# Appendix A. The fourth-order Møller–Plesset energy by excitation class

## A.1 Premises and conventions

The derivation rests on three premises.

**(i)** The electronic Hamiltonian at fixed nuclei is given in a finite orthonormal set of spin orbitals, with real matrix elements:

$$H=\sum_{pq}h_{pq}\,p^\dagger q+\tfrac14\sum_{pqrs}\langle pq\|rs\rangle\,p^\dagger q^\dagger s\,r. \tag{1}$$

Here $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, and in $\langle pq|rs\rangle$ the orbitals $p$ and $r$ belong to the first electron. A letter denotes both a spin orbital and its annihilation operator.

**(ii)** The reference $|0\rangle$ is a single determinant of canonical Hartree–Fock orbitals, so that $f_{pq}=h_{pq}+\sum_k\langle pk\|qk\rangle=\varepsilon_p\delta_{pq}$. The labels $i,j,k,l$ are occupied, $a,b,c,d$ are virtual, and $p,q,r,s$ are general.

**(iii)** Every virtual orbital energy lies above every occupied one.

Sums are unrestricted, and a sum without subscripts runs over all orbital labels in its term. The phases of the excited determinants are fixed by

$$|\Phi_i^a\rangle=a^\dagger i|0\rangle,\qquad |\Phi_{ij}^{ab}\rangle=a^\dagger b^\dagger j\,i|0\rangle,\qquad |\Phi_{ijk}^{abc}\rangle=a^\dagger b^\dagger c^\dagger k\,j\,i|0\rangle.$$

The Møller–Plesset partition is $H=H_0+V$ with $H_0=\sum_p\varepsilon_p\,p^\dagger p$. The reference has the $H_0$ eigenvalue $E^{(0)}=\sum_i\varepsilon_i$. An excited determinant $|\mu\rangle$ has an eigenvalue $E_\mu$ and a denominator $D_\mu=E^{(0)}-E_\mu$, for example $D_{ij}^{ab}=\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b$. By premise (iii) every $D_\mu$ is negative, so nondegenerate perturbation theory applies.

Let braces denote normal order with respect to $|0\rangle$: the operators $a$ and $i^\dagger$, which annihilate $|0\rangle$, are moved to the right, with the sign of the permutation. Wick's theorem turns Eq. (1) into

$$H=E_{\rm HF}+\sum_{pq}f_{pq}\{p^\dagger q\}+W,\qquad W=\tfrac14\sum\langle pq\|rs\rangle\{p^\dagger q^\dagger s\,r\}, \tag{2}$$

where $E_{\rm HF}=\langle0|H|0\rangle$. By premise (ii) the middle term equals $H_0-E^{(0)}$. Since $\langle0|W|0\rangle=0$, it follows that $E^{(1)}=\langle0|V|0\rangle=E_{\rm HF}-E^{(0)}$ and $W=V-E^{(1)}$.

## A.2 The fourth-order energy

Expand in powers of $\lambda$ the eigenvalue of $H_0+\lambda V$ that starts from $E^{(0)}$, together with its eigenvector. Take $|\Psi^{(0)}\rangle=|0\rangle$ and intermediate normalisation, $\langle0|\Psi^{(n)}\rangle=0$ for $n\ge1$. The terms of order $\lambda^n$ give

$$(E^{(0)}-H_0)|\Psi^{(n)}\rangle=W|\Psi^{(n-1)}\rangle-\sum_{m=2}^{n}E^{(m)}|\Psi^{(n-m)}\rangle. \tag{3}$$

Projection on $\langle0|$ yields $E^{(n)}=\langle0|W|\Psi^{(n-1)}\rangle$ for $n\ge2$. The remaining components follow by applying the resolvent $R=\sum_{\mu\ne0}|\mu\rangle\langle\mu|/D_\mu$, for which $R|0\rangle=0$:

$$\begin{aligned}|\Psi^{(1)}\rangle&=RW|0\rangle,\qquad |\Psi^{(2)}\rangle=RW|\Psi^{(1)}\rangle,\\ |\Psi^{(3)}\rangle&=RW|\Psi^{(2)}\rangle-E^{(2)}R|\Psi^{(1)}\rangle.\end{aligned} \tag{4}$$

Both $R$ and $W$ are Hermitian, so $\langle0|WR=\langle\Psi^{(1)}|$. Hence $E^{(3)}=\langle\Psi^{(1)}|W|\Psi^{(1)}\rangle$ and $E^{(4)}=\langle\Psi^{(1)}|W|\Psi^{(2)}\rangle-E^{(2)}\langle\Psi^{(1)}|\Psi^{(1)}\rangle$. Inserting $\Psi^{(2)}$ gives

$$E^{(4)}=\sum_{\mu\ne0}\frac{u_\mu^2}{D_\mu}-E^{(2)}\langle\Psi^{(1)}|\Psi^{(1)}\rangle,\qquad u_\mu=\langle\mu|V-E^{(1)}|\Psi^{(1)}\rangle. \tag{5}$$

The last term of $E^{(4)}$ is called the renormalisation term. The ratio $u_\mu/D_\mu$ is the coefficient of $|\mu\rangle$ in $\Psi^{(2)}$.

## A.3 Decomposition by excitation level

Each of the four labels in $W$ is occupied or virtual, which gives sixteen blocks. Blocks related by the antisymmetry of $\langle pq\|rs\rangle$ are equal. Collecting them and writing out the normal order gives $W=\sum_{n=-2}^{2}W_n$, where $W_n$ changes the excitation level by $n$:

$$\begin{aligned}
W_{+2}&=\tfrac14\sum\langle ab\|ij\rangle\,a^\dagger b^\dagger j\,i,\qquad W_{-2}=W_{+2}^\dagger,\\
W_{+1}&=\tfrac12\sum\langle bc\|dk\rangle\,b^\dagger c^\dagger k\,d-\tfrac12\sum\langle lc\|jk\rangle\,c^\dagger k\,j\,l^\dagger,\\
W_{0}&=\tfrac14\sum\langle ab\|cd\rangle\,a^\dagger b^\dagger d\,c+\tfrac14\sum\langle kl\|ij\rangle\,j\,i\,k^\dagger l^\dagger+\sum\langle kb\|cj\rangle\,b^\dagger j\,k^\dagger c,\\
W_{-1}&=\tfrac12\sum\langle ak\|cd\rangle\,a^\dagger k^\dagger d\,c-\tfrac12\sum\langle kl\|ic\rangle\,i\,k^\dagger l^\dagger c.
\end{aligned} \tag{6}$$

Every block except $W_{+2}$ ends in an operator that annihilates $|0\rangle$. The first-order function therefore consists of double excitations:

$$|\Psi^{(1)}\rangle=T_2|0\rangle,\qquad T_2=\tfrac14\sum t_{ij}^{ab}\,a^\dagger b^\dagger j\,i,\qquad t_{ij}^{ab}=\frac{\langle ab\|ij\rangle}{D_{ij}^{ab}}. \tag{7}$$

The amplitudes are antisymmetric in $ij$ and in $ab$, and they give

$$E^{(2)}=\tfrac14\sum\langle ij\|ab\rangle\,t_{ij}^{ab}\le0,\qquad \langle\Psi^{(1)}|\Psi^{(1)}\rangle=\tfrac14\sum\big(t_{ij}^{ab}\big)^2. \tag{8}$$

Acting on doubles, $W$ reaches excitation levels zero to four. Level zero is excluded from the sum in Eq. (5). What remains are the singles (S), doubles (D), triples (T) and quadruples (Q), produced by $W_{-1}$, $W_0$, $W_{+1}$ and $W_{+2}$ respectively. With the renormalisation term assigned to the quadruples,

$$\begin{aligned}
E^{(4)}&=E_{\rm S}^{(4)}+E_{\rm D}^{(4)}+E_{\rm T}^{(4)}+E_{\rm Q}^{(4)},\\
E_{\rm S}^{(4)}&=\sum_{ia}\frac{(u_i^a)^2}{\varepsilon_i-\varepsilon_a},\qquad
E_{\rm D}^{(4)}=\frac14\sum_{ijab}\frac{(u_{ij}^{ab})^2}{D_{ij}^{ab}},\\
E_{\rm T}^{(4)}&=\frac1{(3!)^2}\sum_{ijkabc}\frac{(u_{ijk}^{abc})^2}{D_{ijk}^{abc}},\\
E_{\rm Q}^{(4)}&=\sum_{\mu\in{\rm Q}}\frac{u_\mu^2}{D_\mu}-E^{(2)}\langle\Psi^{(1)}|\Psi^{(1)}\rangle.
\end{aligned} \tag{9}$$

The prefactors compensate for the $(n!)^2$ appearances of each $n$-fold excited determinant in an unrestricted sum. In the S, D and T terms every summand is a square divided by a negative number, so

$$E_{\rm S}^{(4)}\le0,\qquad E_{\rm D}^{(4)}\le0,\qquad E_{\rm T}^{(4)}\le0.$$

Each of the three vanishes if and only if all $u_\mu$ of its class vanish.

## A.4 Working equations

To evaluate $W_nT_2|0\rangle$, anticommute each operator that annihilates $|0\rangle$ through $T_2$. One such operator can pair with either of two operators in $T_2$, and the two terms are equal by the antisymmetry of the amplitudes. This gives the first line below; the other lines follow by applying a second and a third operator:

$$\begin{aligned}
c\,T_2|0\rangle&=\tfrac12\sum_{ijb}t_{ij}^{cb}\,b^\dagger j\,i|0\rangle, & l^\dagger T_2|0\rangle&=\tfrac12\sum_{iab}t_{il}^{ab}\,a^\dagger b^\dagger i|0\rangle,\\
d\,c\,T_2|0\rangle&=\tfrac12\sum_{ij}t_{ij}^{cd}\,j\,i|0\rangle, & k^\dagger l^\dagger T_2|0\rangle&=\tfrac12\sum_{ab}t_{kl}^{ab}\,a^\dagger b^\dagger|0\rangle,\\
k^\dagger c\,T_2|0\rangle&=\sum_{ia}t_{ik}^{ac}\,a^\dagger i|0\rangle,\\
k^\dagger d\,c\,T_2|0\rangle&=\sum_i t_{ik}^{cd}\,i|0\rangle, & k^\dagger l^\dagger c\,T_2|0\rangle&=-\sum_a t_{kl}^{ac}\,a^\dagger|0\rangle.
\end{aligned} \tag{10}$$

**Singles.** Insert the last line of Eq. (10) into $W_{-1}T_2|0\rangle$:

$$W_{-1}T_2|0\rangle=\tfrac12\sum\langle ak\|cd\rangle t_{ik}^{cd}\,a^\dagger i|0\rangle+\tfrac12\sum\langle kl\|ic\rangle t_{kl}^{ac}\,i\,a^\dagger|0\rangle.$$

Since $i\,a^\dagger=-a^\dagger i$, the coefficient of $|\Phi_i^a\rangle$ is

$$u_i^a=\frac12\sum_{kcd}\langle ak\|cd\rangle\,t_{ik}^{cd}-\frac12\sum_{klc}\langle kl\|ic\rangle\,t_{kl}^{ac}. \tag{11}$$

Singles are absent from $\Psi^{(1)}$, and hence from $E^{(2)}$ and $E^{(3)}$. They enter $\Psi^{(2)}$ and $E^{(4)}$ through this coupling to the doubles.

**Doubles.** The second and third lines of Eq. (10), with $b^\dagger j\,a^\dagger i=a^\dagger b^\dagger j\,i$, give

$$W_0T_2|0\rangle=\sum_{ijab}\Big[\tfrac18\sum_{cd}\langle ab\|cd\rangle t_{ij}^{cd}+\tfrac18\sum_{kl}\langle kl\|ij\rangle t_{kl}^{ab}+\sum_{kc}\langle kb\|cj\rangle t_{ik}^{ac}\Big]|\Phi_{ij}^{ab}\rangle.$$

A given determinant occurs four times in the outer sum, with the signs of the interchanges of $i,j$ and of $a,b$. Its coefficient is thus $P(ij)P(ab)$ applied to the bracket, where $P(ij)g_{ij}=g_{ij}-g_{ji}$. The first two terms are already antisymmetric and are multiplied by four:

$$u_{ij}^{ab}=\frac12\sum_{cd}\langle ab\|cd\rangle t_{ij}^{cd}+\frac12\sum_{kl}\langle kl\|ij\rangle t_{kl}^{ab}+P(ij)P(ab)\sum_{kc}\langle kb\|cj\rangle t_{ik}^{ac}. \tag{12}$$

The three terms are called the particle ladder, the hole ladder and the ring term. The same quantities give the third-order energy, $E^{(3)}=\tfrac14\sum t_{ij}^{ab}u_{ij}^{ab}$.

**Triples.** The first line of Eq. (10) gives, after reordering the operators,

$$W_{+1}T_2|0\rangle=\tfrac14\sum_{ijkabc}\Big[\sum_d\langle bc\|dk\rangle t_{ij}^{ad}-\sum_l\langle lc\|jk\rangle t_{il}^{ab}\Big]|\Phi_{ijk}^{abc}\rangle.$$

Each term in the bracket is antisymmetric in one occupied pair and one virtual pair. The signed sum over all permutations therefore equals four times the sum $\mathcal C$ over the nine combinations of cyclic permutations of $ijk$ and of $abc$:

$$u_{ijk}^{abc}=\mathcal C\Big[\sum_d\langle bc\|dk\rangle t_{ij}^{ad}-\sum_l\langle lc\|jk\rangle t_{il}^{ab}\Big]. \tag{13}$$

## A.5 Quadruples and the renormalisation term

Equation (7) implies $[H_0,T_2]=-W_{+2}$. The operators $T_2$ and $W_{+2}$ commute, because both are built from pairs of the mutually anticommuting operators $a^\dagger$ and $i$. Therefore

$$(E^{(0)}-H_0)\,\tfrac12T_2^2|0\rangle=W_{+2}T_2|0\rangle.$$

The quadruple part of $\Psi^{(2)}$ is thus $\tfrac12T_2^2|0\rangle$, and the sum over quadruples in Eq. (9) equals $\tfrac12\langle\Psi^{(1)}|W_{-2}T_2^2|0\rangle$. Now use the identity

$$\tfrac12W_{-2}T_2^2=\tfrac12\big[[W_{-2},T_2],T_2\big]+T_2W_{-2}T_2-\tfrac12T_2^2W_{-2}.$$

The last term annihilates $|0\rangle$. Since $W_{-2}T_2|0\rangle=E^{(2)}|0\rangle$, the middle term contributes $E^{(2)}\langle\Psi^{(1)}|\Psi^{(1)}\rangle$, which cancels the renormalisation term. What remains is

$$E_{\rm Q}^{(4)}=\tfrac12\langle\Psi^{(1)}|\big[[W_{-2},T_2],T_2\big]|0\rangle. \tag{14}$$

This cancellation makes the decomposition additive for two noninteracting fragments. Suppose that each orbital belongs to one fragment and that integrals with labels on both vanish. Then $T_2$ and $W_{-2}$ are sums of fragment operators, and operators of different fragments commute, so Eq. (14) splits into two fragment terms. In Eqs. (11)–(13) each integral shares a label with its amplitude, so $u_\mu$ vanishes when its labels lie on both fragments. The S, D and T terms are therefore additive as well.

The term $E_{\rm Q}^{(4)}$ has no fixed sign. Two electrons admit no quadruples, so for them it equals $-E^{(2)}\langle\Psi^{(1)}|\Psi^{(1)}\rangle$, which is positive whenever $\Psi^{(1)}\ne0$. In the following example it is negative.

## A.6 Illustration: a model of the N₂ triple bond

Represent the triple bond by six electrons in three equivalent bonds. Each bond has an occupied bonding orbital (level 1), an antibonding orbital (level 2), and a higher virtual orbital (level 3) with the same parity as level 1 under reflection in the plane midway between the nuclei. A bond and a spin projection together define one of six channels $m$, and $x_m$ denotes level $x$ in channel $m$. The two-electron integrals are assumed to be

$$\langle x_m y_n|z_{m'}w_{n'}\rangle=\delta_{mm'}\delta_{nn'}\big(J\,\delta_{xz}\delta_{yw}+K\,\chi_{xz}\chi_{yw}\big),\qquad \chi=\begin{pmatrix}0&1&0\\1&0&\beta\\0&\beta&0\end{pmatrix}. \tag{15}$$

The matrix $h$ is chosen so that premise (ii) holds, with gaps $\Delta_2=\varepsilon_2-\varepsilon_1$ and $\Delta_3=\varepsilon_3-\varepsilon_1$. The assumed parameters are $\Delta_2$ = 20 eV, $\Delta_3$ = 30 eV, $J$ = 9 eV, $K$ = 2 eV and $\beta$ = 0.8. All results below belong to this model and are not values for the real molecule.

The Hamiltonian conserves the number of electrons in each channel, so an excited determinant is specified by the levels reached in its excited channels. By Eq. (7), each of the 15 channel pairs has the amplitude $t=-K/(2\Delta_2)$ for $1_m1_n\to2_m2_n$. Hence $E^{(2)}=15Kt$ and $\langle\Psi^{(1)}|\Psi^{(1)}\rangle=15t^2$.

The second-order numerators follow from the working equations.

- In Eq. (11) the first sum gives $\beta Kt$ for each of the five partner channels of the excitation $1_m\to3_m$. The second sum vanishes, because Eq. (15) has no integral with three occupied labels and one virtual label.
- In Eq. (12), for the final levels (2,2), each ladder gives $Jt$ and the ring term gives $(10K-4J)t$. The particle ladder also reaches (3,3), with $\beta^2Kt$.
- In Eq. (13) the levels (3,2,2) are reached in two ways, each giving $\beta Kt$.
- In $W_{+2}T_2|0\rangle$ the levels (2,2,2,2) are reached in six ways, each giving $Kt$.

| Class | Final levels | Determinants | $u_\mu$ | $-D_\mu$ |
|---|---|---|---|---|
| S | (3) | 6 | $5\beta Kt$ | $\Delta_3$ |
| D | (2,2) | 15 | $2(5K-J)t$ | $2\Delta_2$ |
| D | (3,3) | 15 | $\beta^2Kt$ | $2\Delta_3$ |
| T | (3,2,2) | 60 | $2\beta Kt$ | $2\Delta_2+\Delta_3$ |
| Q | (2,2,2,2) | 15 | $6Kt$ | $4\Delta_2$ |

Each row contributes its number of determinants times $u_\mu^2/D_\mu$ to Eq. (9). In particular $E_{\rm Q}^{(4)}=15(18-15)Kt^3=45Kt^3$, which is negative because $t$ is. The third-order energy is $E^{(3)}=30(5K-J)t^2$.

With $t$ = −0.0500, the lower orders are $E^{(2)}$ = -1500.0 meV and $E^{(3)}$ = 75.0 meV. The fourth-order terms are:

| Term | Energy (meV) |
|---|---|
| $E_{\rm S}^{(4)}$ | -32.00 |
| $E_{\rm D}^{(4)}$ | -4.77 |
| $E_{\rm T}^{(4)}$ | -21.94 |
| $E_{\rm Q}^{(4)}$ | -11.25 |
| $E^{(4)}$ | -69.97 |

The Q entry combines a sum over quadruples of -67.50 meV with a renormalisation term of 56.25 meV.

For comparison, the model can be diagonalised. The mean field of Eq. (15) within a channel is $6J\delta_{xz}-J\delta_{x1}\delta_{z1}-K\delta_{x2}\delta_{z2}$. Subtracting it and $E^{(1)}=-15J$ from the interaction gives, with one electron per channel,

$$W=K\sum_{m<n}\chi^{(m)}\chi^{(n)}+(K-J)N_2-JN_3,\qquad H_0-E^{(0)}=\Delta_2N_2+\Delta_3N_3, \tag{16}$$

where $\chi^{(m)}$ acts on channel $m$ and $N_x$ counts the electrons in level $x$. Both operators and the reference are invariant under permutations of the channels. The problem therefore closes in the 28 symmetric states labelled by $N_1+N_2+N_3=6$. The lowest eigenvalue of $H-E_{\rm HF}$ in this space is -1499.4 meV, against $E^{(2)}+E^{(3)}+E^{(4)}$ = -1495.0 meV.

In the model the singles and triples terms are both proportional to $\beta^2$, with the ratio

$$\frac{E_{\rm T}^{(4)}}{E_{\rm S}^{(4)}}=\frac85\,\frac{\Delta_3}{2\Delta_2+\Delta_3},$$

which equals 0.686 for the assumed gaps. At the assumed parameters they are the two largest of the four terms in magnitude, and together they make up 77.1 % of $E^{(4)}$.

The plot below shows the four terms as functions of $\beta$, with $\Delta_2$ = 20 eV, $\Delta_3$ = 30 eV, $J$ = 9 eV and $K$ = 2 eV held fixed. At $\beta=0$ only the doubles and quadruples contribute; $E_{\rm Q}^{(4)}$ is independent of $\beta$, and $E_{\rm D}^{(4)}$ changes only through the $\beta^4$ contribution of the levels (3,3). The singles overtake the quadruples in magnitude at $\beta$ = 0.47 and the triples do so at $\beta$ = 0.57, beyond which these two are the largest terms in the range shown.

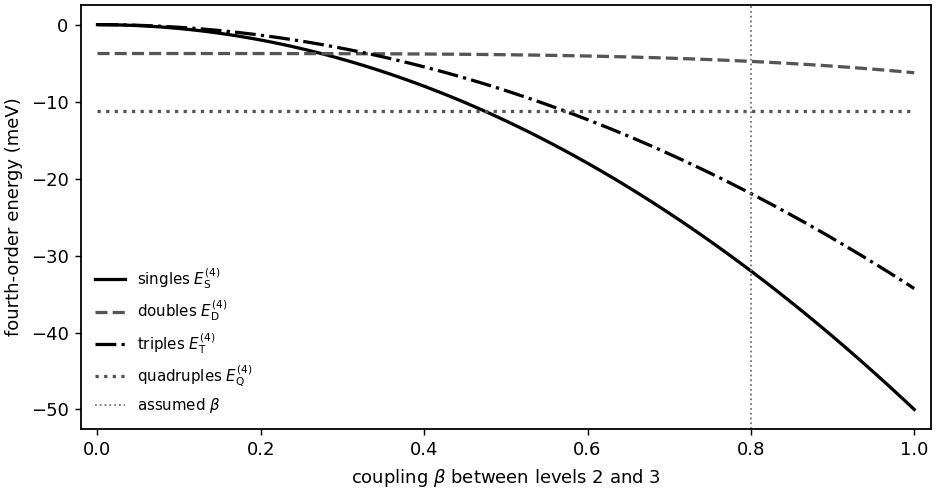

